Scalar and tensor spin-spin constants of a diatomic molecule

The two nuclear spins of a diatomic molecule are coupled in two ways: directly, through the magnetic field that one nucleus produces at the other, and indirectly, through the electrons. We derive the contribution of each mechanism to the hyperfine constants c₃ and c₄ of a rotational level, and then invert the relations to obtain the indirect coupling tensor.

1. Premises and conventions

(a) The nuclei are of different species, so exchange symmetry places no restriction on the states. They are point dipoles with moments μ₁ = g₁μ_N I₁ and μ₂ = g₂μ_N I₂, where μ_N is the nuclear magneton and both spins are nonzero. Angular momenta are measured in units of ħ, and SI units are used.

(b) The Born–Oppenheimer separation holds. The electronic state is a nondegenerate ¹Σ⁺ state. The internuclear distance is r, and n is the unit vector along the axis.

(c) The rotational angular momentum is written N, which leaves the letter J for the indirect coupling. A rovibrational state |v N M⟩ is the product of a radial function, independent of M, and a spherical harmonic Y_NM(n).

(d) The hyperfine interactions are small compared with the electronic, vibrational and rotational intervals. We keep the electronic energy through the terms bilinear in the two nuclear moments, and treat the resulting operator to first order within one level (v, N).

The constants c₃ and c₄ are frequencies. They are defined by writing the spin-spin Hamiltonian within that level as

H_ss/h = c₄ I₁·I₂ + c₃ S_N,   (1)

S_N = [3(I₁·N)(I₂·N) + 3(I₂·N)(I₁·N) − 2(I₁·I₂)N(N+1)] / [(2N−1)(2N+3)].   (2)

We call c₄ the scalar constant and c₃ the tensor constant. Equations (1) and (2) fix their signs and normalisation.

2. The direct coupling

Nucleus 1 produces at nucleus 2 the field

B₁ = (μ₀/4πr³)[3(μ₁·n)n − μ₁].

The energy of the second moment in this field is −μ₂·B₁. Inserting the moments from premise (a) gives

H_dir/h = D(r) S,   D(r) = μ₀g₁g₂μ_N²/(4πh r³),   (3)

S = I₁·I₂ − 3(I₁·n)(I₂·n).   (4)

The direct dipolar constant D(r) has the sign of g₁g₂. With Cartesian indices a and b, the operator S can be written

S = −3 Σ_ab I₁a I₂b T_ab,   T_ab = n_a n_b − δ_ab/3.   (5)

The tensor T is symmetric and traceless, and so is of pure rank 2. The direct coupling therefore has no scalar part.

3. The indirect coupling

At fixed nuclear positions, the nuclear moments add to the electronic Hamiltonian the terms

H′ = Σ_a (I₁a P_a + I₂a Q_a) + Σ_ab I₁a W_ab I₂b,

together with terms quadratic in a single spin. Here P, Q and W are Hermitian operators on the electrons. The operator P is −g₁μ_N times the magnetic field that the orbital motion and the spins of the electrons produce at nucleus 1, and Q is the corresponding operator for nucleus 2. The operator W arises from the cross term (e²/mₑ)A₁·A₂ in the kinetic energy of each electron, where A₁ and A₂ are the vector potentials of the two nuclei.

A magnetic field is odd under time reversal, while the nondegenerate electronic state |0⟩ is invariant under it up to a phase. Hence ⟨0|P_a|0⟩ = ⟨0|Q_a|0⟩ = 0, and the bilinear term in first order is the one containing ⟨0|W_ab|0⟩.

In second order the effective operator on the nuclear spins is

−Σ_k ⟨0|H′|k⟩⟨k|H′|0⟩/(E_k − E₀),

where k runs over all excited electronic states, the continuum included. The components of I₁ commute with those of I₂. The coefficient of I₁a I₂b in the numerator is therefore

⟨0|P_a|k⟩⟨k|Q_b|0⟩ + ⟨0|Q_b|k⟩⟨k|P_a|0⟩,

which is a number plus its complex conjugate. Collecting the two orders, we find

H_ind/h = Σ_ab I₁a J_ab I₂b,

hJ_ab = ⟨0|W_ab|0⟩ − 2 Re Σ_k ⟨0|P_a|k⟩⟨k|Q_b|0⟩/(E_k − E₀).   (6)

This defines the indirect coupling tensor J, which is real and depends on r.

4. Axial symmetry of the indirect tensor

Take molecule-fixed axes with z along n. The electronic Hamiltonian and the state |0⟩ are invariant under rotations about z and under reflections in planes containing z. The tensor (6) must be unchanged by these operations, and three of them fix its form.

A rotation by π about z reverses the x and y components of a vector. It changes the signs of J_xz, J_zx, J_yz and J_zy, so these four elements vanish.

A rotation by π/2 about z carries x into y and y into −x. It requires J_xx = J_yy and J_xy = −J_yx.

A reflection in the xz plane acts on an axial vector, such as a spin, by reversing its x and z components and leaving its y component unchanged. It changes the sign of J_xy, so J_xy = J_yx = 0.

Two independent elements remain, J∥ = J_zz and J⊥ = J_xx = J_yy. We define the isotropic part and the anisotropy by

J_iso = (J∥ + 2J⊥)/3,   ΔJ = J∥ − J⊥.   (7)

In any frame the tensor is then J_ab = J⊥δ_ab + ΔJ n_a n_b, and

H_ind/h = J⊥ I₁·I₂ + ΔJ (I₁·n)(I₂·n).

By (4), (I₁·n)(I₂·n) = (I₁·I₂ − S)/3, and by (7), J⊥ + ΔJ/3 = J_iso. It follows that

H_ind/h = J_iso I₁·I₂ − (ΔJ/3) S.

The anisotropic part of the indirect coupling contains the same operator S as the direct coupling. Adding (3), we obtain

(H_dir + H_ind)/h = J_iso(r) I₁·I₂ + [D(r) − ΔJ(r)/3] S.   (8)

5. Projection onto a rovibrational level

By premise (c), each matrix element of (8) within a level is the product of a radial and an angular factor. The radial factor replaces each function of r by its average in that level. From here on, D, J_iso, ΔJ, J∥ and J⊥ written without an argument denote these averages.

The operator I₁·I₂ does not contain n and is unaffected by the angular integration. For S we need the matrix of T_ab among the 2N+1 states of given N. From the components of N we form the symmetric traceless tensor

U_ab = (N_aN_b + N_bN_a)/2 − δ_ab N(N+1)/3.

Both T and U are of rank 2 under the rotations generated by N. By the Wigner–Eckart theorem, their matrices within a level with N ≥ 1 are proportional:

T_ab → λU_ab,

with one constant λ for all components and all M. A single matrix element determines λ. We choose the ZZ component, with Z the laboratory axis of quantisation, in the state M = N.

In that state the probability density is proportional to (1 − u²)^N, where u = n_Z is the cosine of the polar angle. Consider the identity

d/du [u(1 − u²)^(N+1)] = (1 − u²)^N [1 − (2N+3)u²].

The integral of the left side from −1 to 1 is zero, so ⟨u²⟩ = 1/(2N+3). The two diagonal elements are therefore

⟨T_ZZ⟩ = 1/(2N+3) − 1/3 = −2N/[3(2N+3)],

⟨U_ZZ⟩ = N² − N(N+1)/3 = N(2N−1)/3,

and their ratio is

λ = −2/[(2N−1)(2N+3)].

The nuclear spins commute with N and with each other, so that

Σ_ab I₁a I₂b U_ab = [(I₁·N)(I₂·N) + (I₂·N)(I₁·N)]/2 − (I₁·I₂)N(N+1)/3.

According to (5), the projection of S is −3λ times this expression, which is the operator S_N of (2). For N = 0 the spherical average of T vanishes, as does the numerator of (2). The replacement S → S_N thus holds in that level too, and the tensor term is absent there.

6. The constants and their inversion

The projection of (8) now has the form (1). Comparing coefficients gives the result

c₄ = J_iso,   c₃ = D − ΔJ/3 = D − (J∥ − J⊥)/3.   (9)

The scalar constant is entirely of indirect origin, whereas the tensor constant contains both mechanisms. Solving the second relation for the anisotropy gives

ΔJ = 3(D − c₃).   (10)

From (7), J∥ = J_iso + 2ΔJ/3 and J⊥ = J_iso − ΔJ/3, so the principal values of the indirect tensor are

J∥ = c₄ + 2(D − c₃),   J⊥ = c₄ − (D − c₃).   (11)

If D is increased by any amount δ and ΔJ by 3δ at fixed J_iso, the Hamiltonian is unchanged. The spin-spin splittings therefore cannot separate D from ΔJ. To use (10) and (11) we need c₃ and c₄ from the splittings, and D from the nuclear moments and the geometry.

7. Obtaining c₃ and c₄ from the levels

Apply a magnetic field along Z. We assume that its Zeeman energy, linear in M and in the spin projections m₁ and m₂, separates all the product states |M m₁ m₂⟩ by intervals large compared with the hyperfine couplings. We also assume that the field leaves the rovibrational functions and the tensor J unchanged. To first order the hyperfine energies are then the diagonal elements in the product states.

The X and Y components of each spin have no diagonal elements. The diagonal element of (1) is consequently m₁m₂K_M, with

K_M = c₄ + 2c₃[3M² − N(N+1)]/[(2N−1)(2N+3)].   (12)

The Zeeman, spin-rotation and nuclear quadrupole terms each contain at most one nuclear spin. At fixed M they add a function of m₁ and a function of m₂ to the energy E(m₁, m₂). Both functions cancel in the double difference

[E(m₁+1, m₂+1) − E(m₁+1, m₂) − E(m₁, m₂+1) + E(m₁, m₂)]/h = K_M.

Thus K_M is the change in the signed frequency [E(m₁, m₂+1) − E(m₁, m₂)]/h when m₁ is raised by one, whatever the two spin quantum numbers are.

The sum of 3M² − N(N+1) over M vanishes, so the mean of K_M over a level is c₄. For N = 1, equation (12) gives K₀ = c₄ − 4c₃/5 and K₁ = K₋₁ = c₄ + 2c₃/5. Hence

c₃ = 5(K₁ − K₀)/6,   c₄ = (K₀ + 2K₁)/3.   (13)

8. Vibrational average of the direct constant

By (3), D is proportional to ⟨r⁻³⟩. Let rₑ be the equilibrium distance, x = (r − rₑ)/rₑ, m_r the reduced mass and ω the harmonic angular frequency. We write the potential as

V = (ħω/4ε) x²(1 + a₁x + …),   ε = ħ/(2m_r ω rₑ²),

and work to first order in ε, assumed small, at fixed v and N.

The harmonic oscillator gives ⟨x²⟩ = 2ε(v + 1/2), so x is of order √ε. Each power of the cubic term brings a further factor √ε, and the odd moments of a harmonic state vanish. The corrections to ⟨x²⟩, and the moments ⟨x³⟩ and ⟨x⁴⟩, therefore begin at order ε². The centrifugal potential ħωεN(N+1)/(1 + x)² displaces the minimum by 4ε²N(N+1), which is also of second order.

The mean force vanishes in a stationary state. To first order in ε this condition reads 2⟨x⟩ + 3a₁⟨x²⟩ = 0, so that

⟨x⟩ = −3a₁ε(v + 1/2).

Inserting both moments into ⟨(1 + x)⁻³⟩ = 1 − 3⟨x⟩ + 6⟨x²⟩ + … gives

D = Dₑ[1 + (12 + 9a₁)ε(v + 1/2)],   (14)

where Dₑ = D(rₑ). The spread of the bond length raises |D|, and for negative a₁ the mean extension of the bond lowers it. The extension prevails when a₁ < −4/3.

9. Numerical illustration

Consider two model alkali fluoride molecules, one of the LiF kind and one of the NaF kind, in the level v = 0, N = 1. Nucleus 1 is the alkali nucleus and nucleus 2 is fluorine. The masses are taken as 7, 23 and 19 amu for Li, Na and F. The g factors, bond lengths, harmonic wavenumbers and cubic coefficient are assumed round parameters, and K₀ and K₁ are hypothetical readings. The results therefore belong to the models.

For both models we assume g₂ = 5.3 and a₁ = −3. The remaining inputs are as follows.

LiF model: g₁ = 2.2, rₑ = 1.6 Å, ω/2πc = 900 cm⁻¹, K₀ = −8450 Hz, K₁ = 4480 Hz.

NaF model: g₁ = 1.5, rₑ = 1.9 Å, ω/2πc = 540 cm⁻¹, K₀ = −3120 Hz, K₁ = 2010 Hz.

Equation (13) converts the readings into c₃ and c₄. Equations (3) and (14) give D, and (10) and (11) then give the indirect tensor.

Quantity: LiF model; NaF model
c₃ (kHz): 10.775; 4.275
c₄ = J_iso (Hz): 170; 300
ε: 0.00143; 8.31 × 10⁻⁴
Dₑ (kHz): 10.960; 4.462
D (kHz): 10.842; 4.435
ΔJ (Hz): 201; 479
J∥ (Hz): 304; 619
J⊥ (Hz): 103; 140

The indirect coupling lowers c₃ below D by 0.62 % in the LiF model and by 3.6 % in the NaF model. Zero-point motion lowers D below Dₑ by 1.1 % and 0.62 %, respectively. By (10), any error in D enters ΔJ multiplied by three. Using Dₑ in place of D would give ΔJ = 554 Hz for the LiF model, more than twice the vibrationally averaged result of 201 Hz, and 562 Hz instead of 479 Hz for the NaF model.

Inserting the vibrational average (14) into (10) makes the inferred ΔJ linear in a₁, as plotted for both models at v = 0 with the readings and all other inputs held fixed. Each line meets the value obtained with Dₑ at a₁ = −4/3, where the spread and the extension of the bond cancel. A unit change in a₁ shifts ΔJ by 210 Hz in the LiF model but by only 50 Hz in the NaF model, and the LiF result changes sign at a₁ = −3.95.

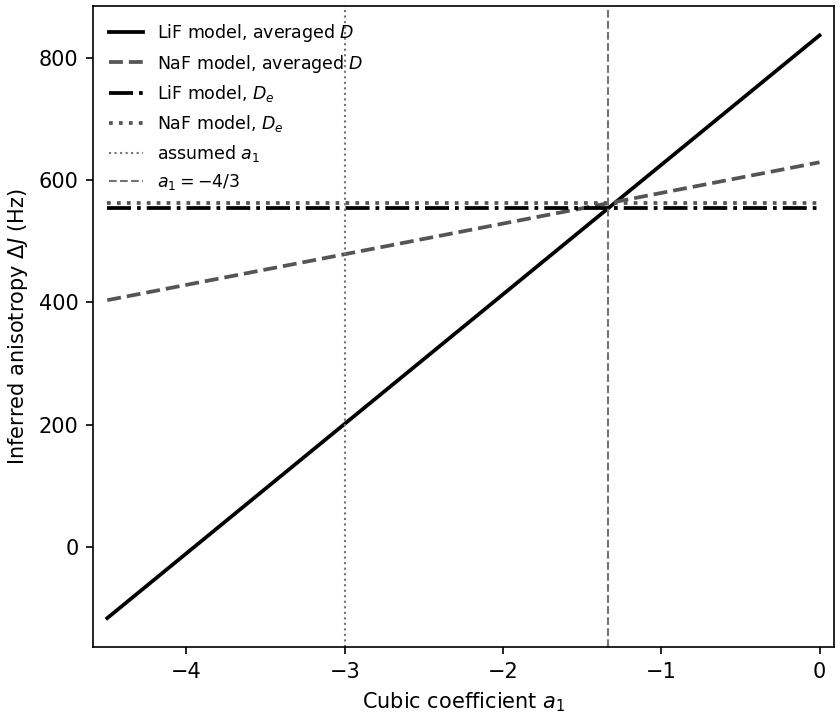

